# Specimen displacement: an overfilled LaB₆ holder

## Problem

A flat powder standard of cubic LaB₆, with $a$ = 4.15692 Å (compiled value, Tsubota 2017), overfills its holder: the surface stands 50 µm too high. The X-ray wavelength is $\lambda$ = 1.5406 Å. For the five reflections tabulated below, find:

1. the focusing radius, line shift and error in the apparent lattice constant on a Bragg–Brentano (BB) diffractometer of radius $R$ = 240 mm;
2. the line shift in Seemann–Bohlin (SB) geometry, with fixed focusing radius $r$ = 240 mm and fixed incidence angle $\gamma$ = 10°.

Take a point source and slit, rays in the plane perpendicular to the goniometer axis, and diffraction at the surface without refraction. Locate each line by the central ray, which is aimed at the axis, and work to first order in the displacement.

## Solution

**Conventions.** Put the origin $O$ on the axis, $x$ along the nominal surface away from the source $F$, and $y$ along the outward normal. The actual surface is $y=-s$, so overfilling means $s$ = −50 µm. The beam arrives at glancing angle $\gamma$ and leaves at $\beta=2\theta-\gamma$ to the $x$ axis, where Bragg's law gives

$$\sin\theta=\frac{\lambda\sqrt{h^2+k^2+l^2}}{2a}.$$

**Focusing circle.** Draw the circle through $F$, $O$ and the detector slit $D$. By the inscribed-angle theorem, every point of the arc $FOD$ sees the chord $FD$ under the same angle $\pi-2\theta$. Rays from $F$ deflected by $2\theta$ on this arc therefore meet at $D$. With the nominal surface tangent at $O$, the tangent–chord theorem gives

$$FO=2r\sin\gamma,\qquad R_d\equiv OD=2r\sin(2\theta-\gamma).$$

In BB geometry $\gamma=\beta=\theta$ and both chords equal $R$, so

$$r=\frac{R}{2\sin\theta}.$$

**Line shift.** The central ray meets the displaced surface at $\mathbf P=(s\cot\gamma,\,-s)$. The unit normal to the diffracted ray, pointing towards higher angles, is $\mathbf n=(-\sin\beta,\,\cos\beta)$. The ray thus passes $O$ with the offset

$$p=\mathbf n\cdot\mathbf P=-s\,\frac{\sin(\beta+\gamma)}{\sin\gamma}=-\frac{s\sin2\theta}{\sin\gamma}.$$

Let $\Delta\equiv\Delta(2\theta)$ be the observed minus the true scattering angle, in radians. A slit at distance $\rho$ from $O$, in the direction $\beta+\Delta$, intercepts the ray when

$$\rho\sin\Delta=p.$$

In SB geometry $\rho=2r\sin(\beta+\Delta)$; in the coupled BB scan $\rho=R$ and $\gamma=\theta+\Delta/2$. For $|\Delta|$ small compared with $\sin\gamma$ and $\sin\beta$, the dependence of $\rho$ and $\gamma$ on $\Delta$ enters at second order in $s$. Hence

$$\Delta_{\rm SB}=-\frac{s\sin2\theta}{R_d\sin\gamma},\qquad \Delta_{\rm BB}=-\frac{2s\cos\theta}{R}.$$

Differentiating Bragg's law gives the BB error in the apparent lattice constant:

$$\frac{\delta a}{a}=-\frac{\Delta_{\rm BB}}{2}\cot\theta=\frac{s\cos^2\theta}{R\sin\theta}.$$

**Numbers.** For $(1\,0\,0)$, $\theta$ = 10.68° and the SB slit distance is $R_d$ = 94.5 mm:

$$\Delta_{\rm BB}=\frac{2\,(0.050\ \text{mm})(0.9827)}{240\ \text{mm}}=0.409\ \text{mrad},$$

$$\Delta_{\rm SB}=\frac{(0.050\ \text{mm})(0.3642)}{(94.5\ \text{mm})(0.1736)}=1.11\ \text{mrad}.$$

| Reflection | $2\theta$ (°) | BB $r$ (mm) | $\Delta_{\rm BB}$ (°) | BB $\delta a/a$ (ppm) | SB $R_d$ (mm) | $\Delta_{\rm SB}$ (°) |
|---|---|---|---|---|---|---|
| $(1\,0\,0)$ | 21.36 | 647.6 | 0.0235 | -1086 | 94.5 | 0.0636 |
| $(2\,1\,0)$ | 48.96 | 289.6 | 0.0217 | -416 | 301.8 | 0.0412 |
| $(3\,2\,1)$ | 87.79 | 173.1 | 0.0172 | -156 | 469.1 | 0.0351 |
| $(4\,2\,1)$ | 116.24 | 141.3 | 0.0126 | -68 | 460.8 | 0.0321 |
| $(5\,1\,1)$ | 148.68 | 124.6 | 0.0064 | -16 | 316.9 | 0.0271 |

For the first and last lines, solving the ray geometry numerically without expansion changes the shifts by less than 1% in both arrangements.

The first-order shifts $\Delta_{\rm BB}$ and $\Delta_{\rm SB}$ are plotted against $2\theta$ for a surface 50 µm too high, with $R$ = 240 mm, $r$ = 240 mm and $\gamma$ = 10°; the points mark the five reflections. Both shifts decrease with increasing angle. Towards low angles the BB shift levels off as $\cos\theta$, whereas the SB shift rises steeply, because the slit distance $R_d=2r\sin(2\theta-\gamma)$ shrinks as $2\theta$ approaches $\gamma$.

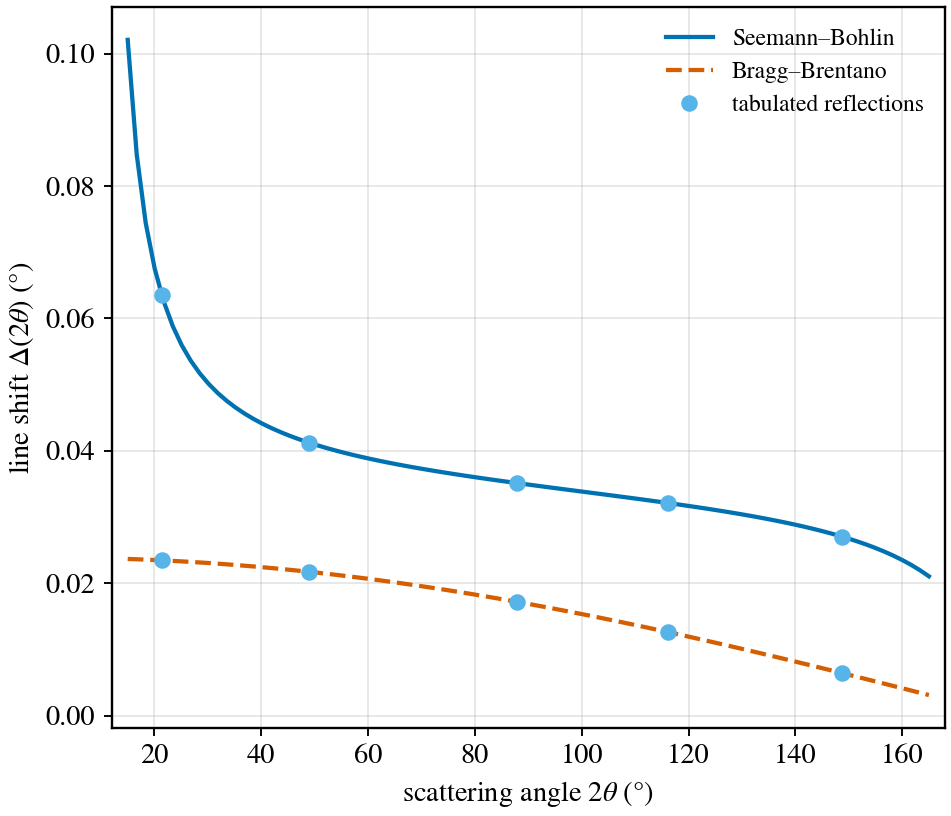

Overfilling moves all five lines to higher angles, and each moves further in this SB arrangement than in BB. The apparent BB lattice constant is too small: 4.1524 Å from $(1\,0\,0)$ and 4.15685 Å from $(5\,1\,1)$. Plotted against $\cos^2\theta/\sin\theta$, the apparent values lie, to first order, on a straight line with intercept $a$ and slope $as/R$, which yields both the lattice constant and the displacement.